Dear colleague,

The first calculation in this letter is **wrong**, and I mark it so before you read it. It estimates the quenching $\mathrm{O}(^1\mathrm D)+\mathrm N_2\to\mathrm O(^3\mathrm P)+\mathrm N_2$ through an $\mathrm{N_2O}$ complex, for a model of a nitrogen–oxygen process plasma, and it misreads one symbol in the Landau–Zener formula. The wrong and the mended calculation share the following premises.

## The model

1. I keep one spatial singlet $S$, leading to $\mathrm O(^1\mathrm D)+\mathrm N_2$, and one spatial triplet, leading to $\mathrm O(^3\mathrm P)+\mathrm N_2$. Both are eigenstates of the spin-free electronic Hamiltonian. The triplet components $T_M$, with $M=0,\pm1$, are degenerate: there is no magnetic field and no zero-field splitting.
2. The energies $E_S$ and $E_T$ cross at one value of the O–N₂ separation $R$. Near it they are linear in $R$, and their slopes differ by $\Delta F>0$ in magnitude. The electronic states and the spin-orbit elements $w_M=\langle S|H_{\rm so}|T_M\rangle$ are constant in this region.
3. The nuclei move classically through the crossing at constant speed $v$. Each pass is a separate event, for which the linear law is extended to times $t\to\pm\infty$.
4. A collision starts on the singlet and has two passes, inward and outward, with the same $v$ and $w_M$.

I use two alternative rules for what happens between the passes. Under the **absorbing rule**, triplet population counts as quenched once it is formed and does not meet the crossing again. Under the **returning rule**, both singlet and triplet come back to the crossing, with a relative phase that is uniformly distributed over collisions.

Define

$$V^2=\sum_{M=-1}^{1}|w_M|^2,\qquad \delta=\frac{V^2}{\hbar v\,\Delta F},\qquad P=e^{-2\pi\delta}. \tag{1}$$

I write $q$ for the probability of a spin change in one pass and $Q$ for the triplet yield of a collision.

The assumed parameters are $|w_0|$ = 3 meV, $|w_{+1}|=|w_{-1}|$ = 6 meV, $\Delta F$ = 4 eV/Å, and a radial kinetic energy at the crossing of 1 eV. All yields below therefore belong to the model and are not data on the real molecule. Masses of 16 amu for O and 28 amu for N₂ give a reduced mass of 10.2 amu and $v$ = 4.35 km/s. Then $V$ = 9 meV, $\delta$ = 7.07 × 10⁻⁴ and $P$ = 0.99557.

## The wrong attempt

**Line 1.** The crossing is a two-level problem with coupling $V$. Under premises 2 and 3, the Landau–Zener formula gives the probability of a non-adiabatic transition as $P$.

**Line 2.** Going from singlet to triplet is a change of electronic state, so it is this non-adiabatic transition, and $q=P$.

**Line 3.** Under the absorbing rule a fraction $q$ is quenched on the way in. Of the remaining $1-q$, a fraction $q$ is quenched on the way out, so

$$Q_{\rm abs}=q+(1-q)q=1-(1-q)^2. \tag{2}$$

**Line 4.** Inserting line 2 gives

$$Q_{\rm wrong}=P(2-P)=1-(1-P)^2\qquad\textbf{(wrong)}. \tag{3}$$

The value is 0.9999804. The wrong conclusion is that a single round trip quenches nearly every atom that reaches the crossing.

## The symptom

Turn the spin-orbit coupling off. With all $w_M=0$ the Hamiltonian of the model has no element between singlet and triplet, so a system that starts as a singlet stays one, and the yield must be zero. But $V=0$ gives $P=1$, and equation (3) then gives $Q_{\rm wrong}=1$. The attempt predicts complete quenching in the absence of the interaction that causes it.

You can see the same defect without taking the limit. Since $1-P$ grows with $V$, expression (3) rises steadily as the coupling is weakened. Halving $V$ in our model raises it from 0.9999804 to 0.9999988.

This test would miss the slip if you applied it to the returning rule. There the system ends as a triplet if it changes spin at one pass and keeps its spin at the other. Adding the two histories gives

$$Q_{\rm ret}=q(1-q)+(1-q)q=2q(1-q). \tag{4}$$

This is unchanged by $q\to1-q$, so $q=P$ and $q=1-P$ give the same yield. Agreement with equation (4) cannot tell you whether $P$ has been read correctly. Apply the zero-coupling test to the single pass or to the absorbing rule.

## The faulty line

Line 2 is the faulty one. The transition in line 1 connects the adiabatic states of the electronic Hamiltonian *including* spin-orbit coupling, and these are not states of definite spin.

Let $\varepsilon=E_S-E_T$ and drop the mean energy, which contributes a common phase. In the basis of the singlet and the triplet combination $B$ constructed below,

$$H=\begin{pmatrix}\varepsilon/2&V\\ V&-\varepsilon/2\end{pmatrix},\qquad E_\pm=\pm\sqrt{(\varepsilon/2)^2+V^2}. \tag{5}$$

The upper eigenvector is proportional to $(E_++\varepsilon/2,\;V)$, so its singlet weight is

$$W_+=\frac12\left(1+\frac{\varepsilon/2}{\sqrt{(\varepsilon/2)^2+V^2}}\right). \tag{6}$$

As $\varepsilon$ runs from large positive to large negative values, $W_+$ falls from 1 to 0, while the singlet weight of the lower state rises from 0 to 1. A system that stays on one adiabatic branch therefore changes its spin. A system that jumps between the branches keeps it. The jump probability $P$ is the probability of **spin conservation**, and line 2 should read $q=1-P$.

## The mended derivation

### From four states to two

For $V>0$ define the normalised bright triplet

$$|B\rangle=\frac1V\sum_M w_M^*\,|T_M\rangle. \tag{7}$$

Its coupling to the singlet is $\langle S|H_{\rm so}|B\rangle=\sum_M|w_M|^2/V=V$. For any triplet combination $|d\rangle=\sum_M d_M|T_M\rangle$,

$$\langle S|H_{\rm so}|d\rangle=\sum_M w_Md_M=V\langle B|d\rangle .$$

The two combinations orthogonal to $B$ are thus dark: they have no element with the singlet. By premise 1 the triplet block is $E_T$ times the unit matrix in any basis, so they have none with $B$ either. By premise 2 the state $B$ is constant during the pass. The dark components stay empty, and the four-state problem reduces to equation (5).

A rotation of the spin axes leaves the singlet unchanged and mixes the $T_M$ by a unitary matrix $U$. The row vector $w=(w_{+1},w_0,w_{-1})$ becomes $wU$, and

$$(wU)(wU)^\dagger=wUU^\dagger w^\dagger=ww^\dagger=V^2 .$$

The individual $w_M$ depend on your choice of quantisation axis, but $V$ does not.

### One pass

Put the crossing at $t=0$, with $\varepsilon=-v\,\Delta F\,t$, and use the scaled time $\tau=t\sqrt{v\,\Delta F/\hbar}$. With primes for $d/d\tau$, the singlet amplitude $a$ and the bright amplitude $b$ obey

$$ia'=-\frac\tau2\,a+\sqrt\delta\,b,\qquad ib'=\sqrt\delta\,a+\frac\tau2\,b. \tag{8}$$

The replacement $(a,b)\to(a^*,-b^*)$ reverses the sign of $\varepsilon$ in these equations, so both directions of passage have the same probabilities. Eliminating $b$ gives

$$a''+\left(\delta-\frac i2+\frac{\tau^2}{4}\right)a=0 .$$

With $z=e^{3\pi i/4}\tau$ this becomes Weber's equation,

$$\frac{d^2a}{dz^2}+\left(\nu+\frac12-\frac{z^2}{4}\right)a=0,\qquad \nu=i\delta ,$$

which is solved by the parabolic cylinder function, $a=C\,D_\nu(z)$, with a constant $C$.

For $\tau\to-\infty$ we have $\arg z=-\pi/4$, where $D_\nu(z)\sim z^\nu e^{-z^2/4}$. The first of equations (8) then gives $b\sim-\sqrt\delta\,a/\tau\to0$, so this is the solution that starts as a pure singlet. Because $z^2=-i\tau^2$ is imaginary, the exponential has unit modulus, and $|z^{i\delta}|=e^{-\delta\arg z}$. Hence $|a|\to|C|\,e^{\pi\delta/4}$.

For $\tau\to+\infty$ we have $\arg z=3\pi/4$. On this ray the asymptotic form has a second term, proportional to $z^{-\nu-1}e^{z^2/4}$, whose modulus vanishes as $1/\tau$. The first term leaves $|a|\to|C|\,e^{-3\pi\delta/4}$. The probability of *remaining a singlet* is therefore

$$\frac{|a(+\infty)|^2}{|a(-\infty)|^2}=e^{-2\pi\delta}=P .$$

Conservation of the norm gives the spin change in one pass:

$$\boxed{\,q=1-P=1-\exp\!\left(-\frac{2\pi V^2}{\hbar v\,\Delta F}\right)}. \tag{9}$$

You can check the assignment without special functions. At zeroth order in the coupling, $a=e^{i\tau^2/4}$. Writing $b=e^{-i\tau^2/4}\tilde b$ in equations (8) gives $i\tilde b'=\sqrt\delta\,e^{i\tau^2/2}$, so to lowest order

$$q=\delta\left|\int_{-\infty}^{\infty}e^{i\tau^2/2}\,d\tau\right|^2=2\pi\delta .$$

The integral follows from rotating the contour by $\pi/4$, which turns it into a Gaussian of modulus $\sqrt{2\pi}$. The result is the first term in the expansion of $1-P$, and it vanishes with $V$ as the symptom demanded.

### Two passes

Inserting equation (9) into equation (2) gives the absorbing yield

$$Q_{\rm abs}=(1-P)(1+P)=4\pi\delta-8\pi^2\delta^2+O(\delta^3). \tag{10}$$

Under the returning rule, each of the two histories has an amplitude of modulus $\sqrt{P(1-P)}$. With relative phase $\phi$ they give the probability $2P(1-P)(1+\cos\phi)$. The phase average removes the cosine, which justifies the addition of probabilities in equation (4):

$$Q_{\rm ret}=2P(1-P)=4\pi\delta-12\pi^2\delta^2+O(\delta^3). \tag{11}$$

The two yields differ by $(1-P)^2$, the probability of changing spin on the way in and changing back on the way out. This difference is of second order in $\delta$, so for $2\pi\delta\ll1$ both rules tend to

$$Q\simeq\frac{4\pi V^2}{\hbar v\,\Delta F}. \tag{12}$$

## The size of the error

For our model of $\mathrm O(^1\mathrm D)+\mathrm N_2$ the two readings compare as follows.

| Quantity | With the slip, $q=P$ | Mended, $q=1-P$ | Ratio |
|---|---|---|---|
| Spin change in one pass | 0.99557 | 0.00443 | 225 |
| Yield, absorbing rule | 0.99998 | 0.00884 | 113 |
| Yield, returning rule | 0.00882 | 0.00882 | 1 |

The weak-coupling form (12) gives 0.00888, within one percent of both mended yields. The attempt overstates the absorbing yield by a factor of 113. In general,

$$Q_{\rm wrong}-Q_{\rm abs}=2P-1,\qquad \frac{Q_{\rm wrong}}{Q_{\rm abs}}=\frac{P(2-P)}{1-P^2}\simeq\frac1{4\pi\delta}\quad(2\pi\delta\ll1).$$

The ratio grows without bound as the coupling weakens. The difference vanishes at $P=1/2$, which for our speed and slopes requires $V$ = 112 meV. Above that coupling the slip understates the yield.

How do the wrong and the mended yields compare over the whole range from weak to strong coupling? The plot shows equations (3), (10) and (11) against $V$ on logarithmic axes, at fixed $v$ = 4.35 km/s and $\Delta F$ = 4 eV/Å, with our model's $V$ = 9 meV marked. Towards weak coupling the mended yields $Q_{\rm abs}$ and $Q_{\rm ret}$ merge and vanish as $V^2$ while $Q_{\rm wrong}$ tends to one; towards strong coupling $Q_{\rm wrong}$ falls, and it crosses $Q_{\rm abs}$ at 112 meV.

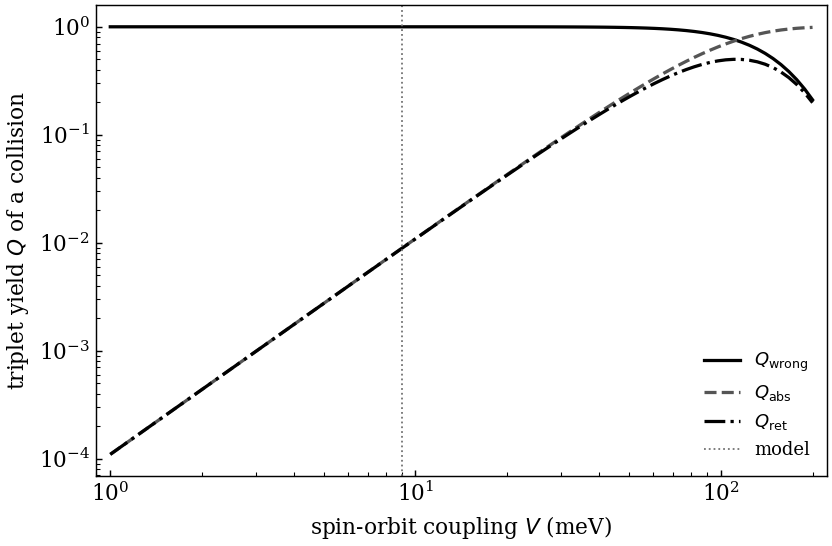

The slip also reverses the energy dependence. Quadrupling the kinetic energy at the crossing doubles $v$ and halves $\delta$. The mended absorbing yield then falls to 0.00443, about half its former value, whereas the wrong one rises to 0.9999951.

If you were to extract a coupling from a yield, the error would pass into $V$. Suppose your reading were the model's own absorbing yield, 0.00884. Fitting equation (3) to it requires $1-(1-P_{\rm fit})^2=1-P^2$, so $P_{\rm fit}=1-P$ and

$$V_{\rm fit}^2=-\frac{\hbar v\,\Delta F}{2\pi}\,\ln(1-P).$$

You would report 314 meV in place of 9 meV, too large by a factor of 34.9.

Finally, relax premise 4 and let the singlet complex make $n$ round trips, with the same $v$ and $w_M$ at each pass. Under the absorbing rule it survives each of the $2n$ passes with probability $P$, so the yield is $1-P^{2n}$. This crosses $1/2$ at $n=\ln2/(4\pi\delta)$, which is 78.1 for our parameters. At these parameters the mended absorbing model therefore needs more than that many round trips for a yield above one half, while the wrong attempt gives 0.99998 after one.